Sublinear trap growth from a logistic spread of bond energies

Model and conventions

A model silicon/oxide interface carries N₀ passivated bonds per unit area, all intact at time t = 0. Hot carriers break them, and each broken bond leaves one interface trap. The broken fraction is F(t), so the trap density is N₀F(t). The problems below rest on four premises.

(a) Bonds break independently, by first-order kinetics, and a broken bond is not repaired.

(b) A bond of energy E breaks at the rate

k(E) = k₀ exp(−E/η).   (1)

The prefactor k₀ is a rate. The energy η > 0 describes the strength of the stress: a larger η raises the rate of every bond with E > 0.

(c) Both k₀ and η are the same for all bonds and constant in time. The stress is thus uniform over the area considered, and the traps do not act back on it.

(d) Each bond keeps its energy, and the energies follow a logistic distribution with centre Eₘ > 0 and scale s, taken over the whole real axis.

Throughout, ln is the natural logarithm, Γ is the gamma function and γ = 0.5772 is Euler's constant. The ratio of the two energy scales is written n = η/s.

Problem 1. The breaking front

Find the probability f(E,t) that a bond of energy E is broken at time t. Show that, as a function of E, it is a rounded step, and find the position and width of that step.

Solution. The bond is intact with probability 1 − f and then breaks at the rate k, so ∂f/∂t = k(1 − f). With f = 0 at t = 0,

f(E,t) = 1 − exp[−k(E)t].   (2)

For kt ≪ 1 this gives f ≈ kt. If all bonds had the same energy, the trap density would therefore start linearly in time. It would pass 1/10 of its final value at kt = ln(10/9) and 9/10 at kt = ln 10, two times that differ by a factor of 21.9.

Now fix the time and vary the energy. Define the front energy E_fr as the energy at which kt = 1. By (1),

E_fr(t) = η ln(k₀t),   k(E)t = exp[(E_fr − E)/η].   (3)

Several η below the front, kt is large and f is close to 1. Several η above it, kt is small and f is close to 0. Between the points f = 9/10 and f = 1/10 the step has the width

η ln[ln 10 / ln(10/9)] = 3.08 η.

Since f depends on energy and time through E_fr − E alone, the step keeps its shape as it moves. It advances by η ln 10 for each decade of stress time, taking the weak bonds first.

Problem 2. The supply of bonds

The logistic distribution is defined by the fraction of bonds with energy below E,

G(E) = 1/(1 + exp[−(E − Eₘ)/s]).   (4)

Find its density, its width and its behaviour at low energy.

Solution. Differentiation gives the density

g(E) = G(1 − G)/s = 1/(4s cosh²[(E − Eₘ)/(2s)]),

which is symmetric about Eₘ. Solving (4) for the energy gives

E = Eₘ + s ln[G/(1 − G)].   (5)

The points G = 1/10 and G = 9/10 lie at Eₘ − s ln 9 and Eₘ + s ln 9, so the width of the distribution, measured like that of the front, is 2s ln 9 = 4.39 s.

Several s below the centre, the exponential in (4) is much larger than 1, and

G(E) ≈ exp[(E − Eₘ)/s].

In this tail, each step of s upward in energy multiplies the number of available bonds by e.

Problem 3. The broken fraction for a sharp front

Combine the two results to find the broken fraction when s ≫ η.

Solution. The broken fraction is the average of (2) over the bond energies:

F(t) = ∫ g(E) f(E,t) dE,   (6)

with E running from −∞ to ∞. The width of the front divided by the width of the distribution is 0.70 n. For n ≪ 1 we therefore replace f by a sharp step, equal to 1 below E_fr and 0 above it; Problem 6 bounds the error of this replacement. Call the result F₀. The integral then counts the bonds below the front, so F₀ = G(E_fr).

Define τ as the time at which the front reaches the centre of the distribution. Setting E_fr = Eₘ in (3) gives

τ = exp(Eₘ/η)/k₀.   (7)

It follows that E_fr − Eₘ = η ln(t/τ), and hence exp[−(E_fr − Eₘ)/s] = (t/τ)^(−η/s). Inserting this in (4) gives the front formula

F₀(t) = 1/[1 + (t/τ)^(−η/s)].   (8)

With the abbreviation y = (t/τ)ⁿ it reads F₀ = y/(1 + y).

Problem 4. Early growth, saturation and time to a limit

Find the early and late forms of (8), its slope on a log-log plot, and the time at which it reaches a chosen limit F_L between 0 and 1.

Solution. For y ≪ 1 the denominator of y/(1 + y) is close to 1, and

F₀ ≈ (t/τ)^(η/s).

This is a power law, sublinear because η < s. It arises from a front that moves as the logarithm of time through a tail that rises exponentially with energy. In this range, doubling the damage takes 2^(1/n) times as long.

At t = τ half of the bonds are broken according to (8). For y ≫ 1,

1 − F₀ = 1/(1 + y) ≈ (t/τ)^(−η/s),

so F₀ saturates at 1 as the supply of bonds runs out.

Since dy/d(ln t) = ny, the slope on a log-log plot is

d(ln F₀)/d(ln t) = n/(1 + y) = n(1 − F₀).   (9)

The apparent time exponent thus falls from η/s toward zero although the stress and the breaking mechanism stay the same.

The ratio of broken to intact bonds, which we call the odds, is F₀/(1 − F₀) = y. A plot of the logarithm of the odds against ln t is therefore a straight line of slope n that crosses zero at t = τ. One such curve fixes the two combinations n and τ; it cannot separate the four parameters k₀, η, Eₘ and s.

For the limit F_L, write R_L = F_L/(1 − F_L). Setting y = R_L gives the time

t₀ = τ R_L^(1/n) = exp(E_L/η)/k₀,   with E_L = Eₘ + s ln R_L.   (10)

By (5), E_L is the energy below which the fraction F_L of the bonds lies. At fixed k₀ and fixed distribution, (10) gives the sensitivity to stress,

d(ln t₀)/d(ln η) = −E_L/η.   (11)

Problem 5. Keeping the width of the front

Rewrite (6), without the sharp step, as a function of y and n. Find its early and late forms for 0 < n < 1.

Solution. Integrate (6) by parts, using g = dG/dE. The boundary term Gf vanishes at both ends, because G → 0 at low energy and f → 0 at high energy. This leaves

F = −∫ G(E) (∂f/∂E) dE.

Change the variable to x = k(E)t. Then f = 1 − exp(−x) and df = exp(−x) dx, and x runs from ∞ down to 0 as E increases; reversing the limits removes the minus sign. By (3), E = E_fr − η ln x, so (4) becomes G = 1/(1 + xⁿ/y) = y/(y + xⁿ). Therefore

F = ∫₀^∞ exp(−x) y/(y + xⁿ) dx = ⟨y/(y + xⁿ)⟩.   (12)

The angle brackets denote the average over x > 0 with the weight exp(−x), whose integral is 1. We call (12) the full integral. The front formula results from it when xⁿ is replaced by 1.

The averages of powers of x are gamma functions: ⟨xᵖ⟩ = Γ(1 + p) for p > −1. As y decreases to zero, F/y = ⟨1/(y + xⁿ)⟩ rises to ⟨x⁻ⁿ⟩, by the monotone convergence theorem. For n < 1 this average is finite, and

F ≈ Γ(1 − n) (t/τ)ⁿ   at early times.   (13)

As y grows without limit, y(1 − F) = ⟨y xⁿ/(y + xⁿ)⟩ rises to ⟨xⁿ⟩, and

1 − F ≈ Γ(1 + n) (t/τ)⁻ⁿ   at late times.   (14)

The width of the front changes the two prefactors and leaves the two exponents as they were. The early exponent η/s thus holds for every η < s, a weaker condition than s ≫ η.

The role of η < s can be read from the mean rate ∫ g k dE, which by (2) and (6) is the limit of F/t as t → 0. At low energy its integrand is proportional to exp[E(1/s − 1/η)]. For η > s the integral converges, and F starts linearly in time. For η < s it diverges, and the power law (13) takes the place of the linear start.

Premise (d) includes bonds of negative energy. They make up the fraction G(0) < exp(−Eₘ/s) and can contribute no more than that to F. By (7), y = exp(−Eₘ/s)(k₀t)ⁿ, so G(0)/y < (k₀t)⁻ⁿ. The early power law is therefore insensitive to these bonds when (k₀t)ⁿ ≫ 1.

Problem 6. A bound on the error at all times

For 0 < n < 1, bound the full integral from both sides, and prove that it tends to the front formula as η/s → 0.

Solution. Jensen's inequality states that the average of a convex function is at least the function of the average, with the reverse for a concave function. We apply it to (12) twice.

First take z = xⁿ as the variable. The function y/(y + z) has the second derivative 2y/(y + z)³ > 0 and is convex. With ⟨z⟩ = Γ(1 + n),

F ≥ y/[y + Γ(1 + n)].

Next take w = x⁻ⁿ. The same function now reads yw/(1 + yw), has the second derivative −2y²/(1 + yw)³ < 0 and is concave. With ⟨w⟩ = Γ(1 − n),

F ≤ yΓ(1 − n)/[1 + yΓ(1 − n)].

The odds increase with F, so both inequalities carry over to them. Define a correction factor C(t) by the first relation below; the second then follows:

F/(1 − F) = C(t) (t/τ)ⁿ,   1/Γ(1 + n) ≤ C(t) ≤ Γ(1 − n).   (15)

By (13) and (14), C approaches the upper bound at early times and the lower bound at late times, so neither can be tightened.

Because xⁿ is strictly concave for 0 < n < 1, Γ(1 + n) = ⟨xⁿ⟩ < ⟨x⟩ⁿ = 1. Hence C > 1. From F = Cy/(1 + Cy) we get F/F₀ = C(1 + y)/(1 + Cy), which lies between 1 and C. At every t > 0, therefore,

1 < F/F₀ ≤ Γ(1 − n).   (16)

The front formula underestimates the damage. The series

ln Γ(1 ± n) = ∓γn + π²n²/12 + …   (17)

shows that the upper bound in (16) is 1 + γn to first order. The relative error of (8) thus vanishes as η/s → 0, uniformly in time, which proves the front formula for s ≫ η.

Problem 7. From an error in damage to an error in lifetime

Let t_L be the time at which the full integral reaches F_L. Bound t_L in terms of the estimate t₀ of (10), and examine the limit of small n.

Solution. At t_L, (15) gives R_L = C(t_L/τ)ⁿ, while (10) gives R_L = (t₀/τ)ⁿ. Hence t_L = t₀ C^(−1/n), with C taken at t_L, and

Γ(1 − n)^(−1/n) ≤ t_L/t₀ ≤ Γ(1 + n)^(1/n).   (18)

The bounds (15) and (18) take the following values.

n | lowest C | highest C | lowest t_L/t₀ | highest t_L/t₀
1/20 | 1.027 | 1.031 | 0.538 | 0.584
1/10 | 1.051 | 1.069 | 0.515 | 0.607
1/4 | 1.103 | 1.225 | 0.443 | 0.675
1/2 | 1.128 | 1.772 | 0.318 | 0.785

As n → 0, both bounds on C tend to 1. By (17), however, both bounds on t_L/t₀ tend to exp(−γ) = 0.561. The reason is that the logarithm of the odds is off by γn and rises with slope n against ln t, so the error in ln t stays at γ. Even for a very sharp front, (10) overestimates the lifetime by the factor exp(γ) = 1.78.

Replacing τ by τ exp(−γ) in (8) multiplies y by exp(γn) and removes this first-order error. By (15) and (17), the remaining error in the logarithm of the odds is at most π²n²/12 in magnitude, to leading order in n.

Problem 8. Trap growth at the silicon/oxide interface

The interface has Eₘ = 2.8 eV and s = 0.1 eV. Assume a prefactor k₀ = 10¹³ s⁻¹ and three stress levels with the assumed values η = 0.025, 0.04 and 0.05 eV; all results below belong to this model. Find the broken fraction after ten years of continuous stress, t = 3.16 × 10⁸ s. Then follow the highest stress level from early growth to saturation.

Solution. By Problem 2, the central 8/10 of the bonds span 0.439 eV. After ten years ln(k₀t) = 49.5, and multiplication by η gives the front energy. The time τ follows from (7), F₀ from (8), and F from numerical integration of (12).

η (eV) | n | τ (s) | E_fr (eV) | F₀ | F | F/F₀
0.025 | 0.25 | 4.38 × 10³⁵ | 1.24 | 1.64 × 10⁻⁷ | 2.01 × 10⁻⁷ | 1.23
0.04 | 0.40 | 2.52 × 10¹⁷ | 1.98 | 2.75 × 10⁻⁴ | 4.09 × 10⁻⁴ | 1.49
0.05 | 0.50 | 2.09 × 10¹¹ | 2.48 | 0.0374 | 0.0597 | 1.60

In all three cases the front is still more than 3s below the centre, in the exponential tail. The ratios F/F₀ respect the bounds of (16), which are 1.23, 1.49 and 1.77. The bonds of negative energy make up G(0) = 6.91 × 10⁻¹³, less than a thousandth of the smallest fraction in the table.

By (10), F₀ reaches 1/100 within ten years at η = (Eₘ − s ln 99)/ln(k₀t) = 0.0473 eV, or n = 0.47. With the assumed prefactor, damage at the percent level thus goes with n near 1/2. There (13) keeps the exponent η/s, but the amplitude needs the correction C.

At η = 0.05 eV, where n = 1/2, the curve develops as follows. The last column is the slope (9) of the front formula.

t/τ | t (s) | F₀ | F | slope
1 × 10⁻⁸ | 2090 | 1.00 × 10⁻⁴ | 1.77 × 10⁻⁴ | 0.500
1 × 10⁻⁶ | 2.09 × 10⁵ | 9.99 × 10⁻⁴ | 0.00176 | 0.500
1 × 10⁻⁴ | 2.09 × 10⁷ | 0.00990 | 0.0169 | 0.495
0.01 | 2.09 × 10⁹ | 0.0909 | 0.134 | 0.455
1 | 2.09 × 10¹¹ | 0.500 | 0.562 | 0.250
100 | 2.09 × 10¹³ | 0.909 | 0.920 | 0.045
1 × 10⁴ | 2.09 × 10¹⁵ | 0.990 | 0.991 | 0.005

Between the first two rows, two decades of time give about one decade of damage: the full integral has the log-log slope 0.499. In the first row F/F₀ is close to Γ(1/2) = √π, as (13) requires. In the last row both fractions are within about 1/100 of saturation.

The full integral (12) is compared with the front formula (8) and the early power law (13) in the log-log plot, at η = 0.05 eV and s = 0.1 eV, so that n = 1/2. At early times F follows the power law and runs parallel to F₀, above it by the factor Γ(1/2) = 1.77. As t approaches τ the supply of bonds begins to run out, and F falls away from the power law to saturate at 1 together with F₀.

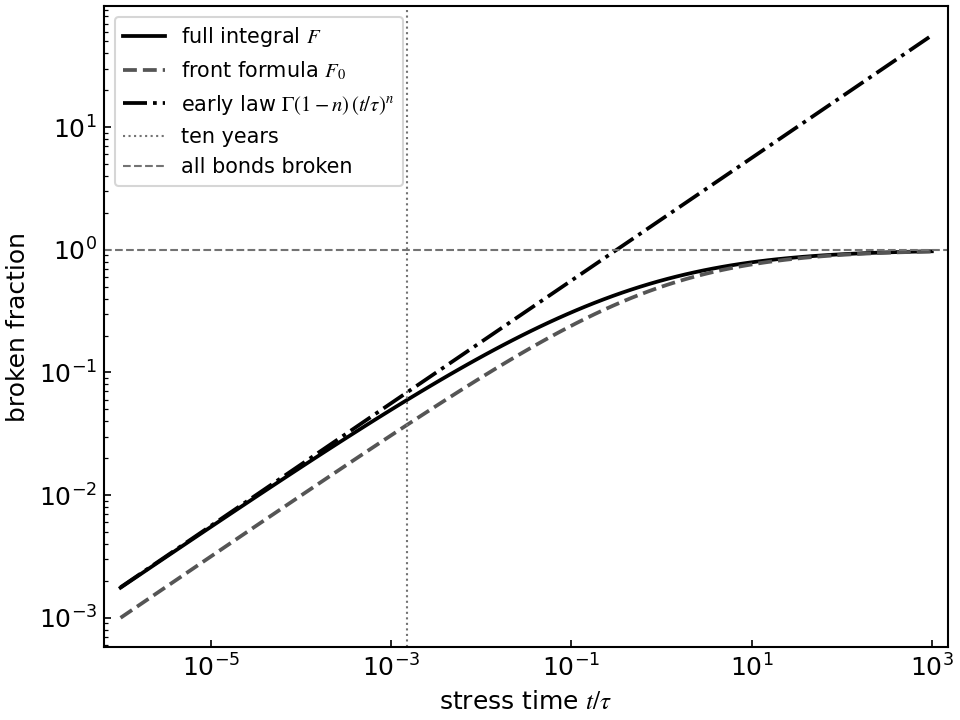

Problem 9. Lifetime against a threshold-voltage limit

Place this interface under a model gate oxide with an assumed thickness d = 2 nm and an assumed relative permittivity κ = 4, and assume N₀ = 5 × 10¹² cm⁻². Let each trap hold one elementary charge q, all of the same sign, and let these charges be the sole cause of the threshold shift. At η = 0.05 eV, does the shift stay below a limit of 20 mV for ten years? Find a stress level at which the model guarantees that it does.

Solution. The traps form a sheet of charge of magnitude qN₀F per unit area at the interface. By Gauss's law, the gate compensates this sheet through an extra oxide field qN₀F/(κε₀), where ε₀ is the vacuum permittivity. The magnitude of the threshold shift is that field times d:

ΔV = ΔV_max F,   ΔV_max = qN₀d/(κε₀) = 452 mV.

The limit corresponds to F_L = 0.0442, or odds R_L = 0.0463. By (10), the front has to reach E_L = 2.49 eV, which takes t₀ = 4.48 × 10⁸ s, or 14.2 years.

For n = 1/2 the bounds in (18) are 1/π and π/4. The lifetime therefore lies between 4.51 and 11.1 years. Solving (12) numerically for F = F_L gives t_L = 5.15 years. The front formula alone would pass the device, with a ten-year shift of 16.9 mV. The full integral gives 27.0 mV, and the device misses the limit.

By (11), the sensitivity of t₀ to stress is d(ln t₀)/d(ln η) = −49.9, so a small reduction of η buys a large gain in time. For a guarantee, set the lower bound in (18) equal to the service time:

Γ(1 − η/s)^(−s/η) exp(E_L/η)/k₀ = ten years.

The root is η = 0.0492 eV, which is 1.5 % below the original stress level. At this stress the traps of the model interface grow at first as tⁿ with n = η/s = 0.492, and the threshold shift after ten years is 18.9 mV, within the limit of 20 mV.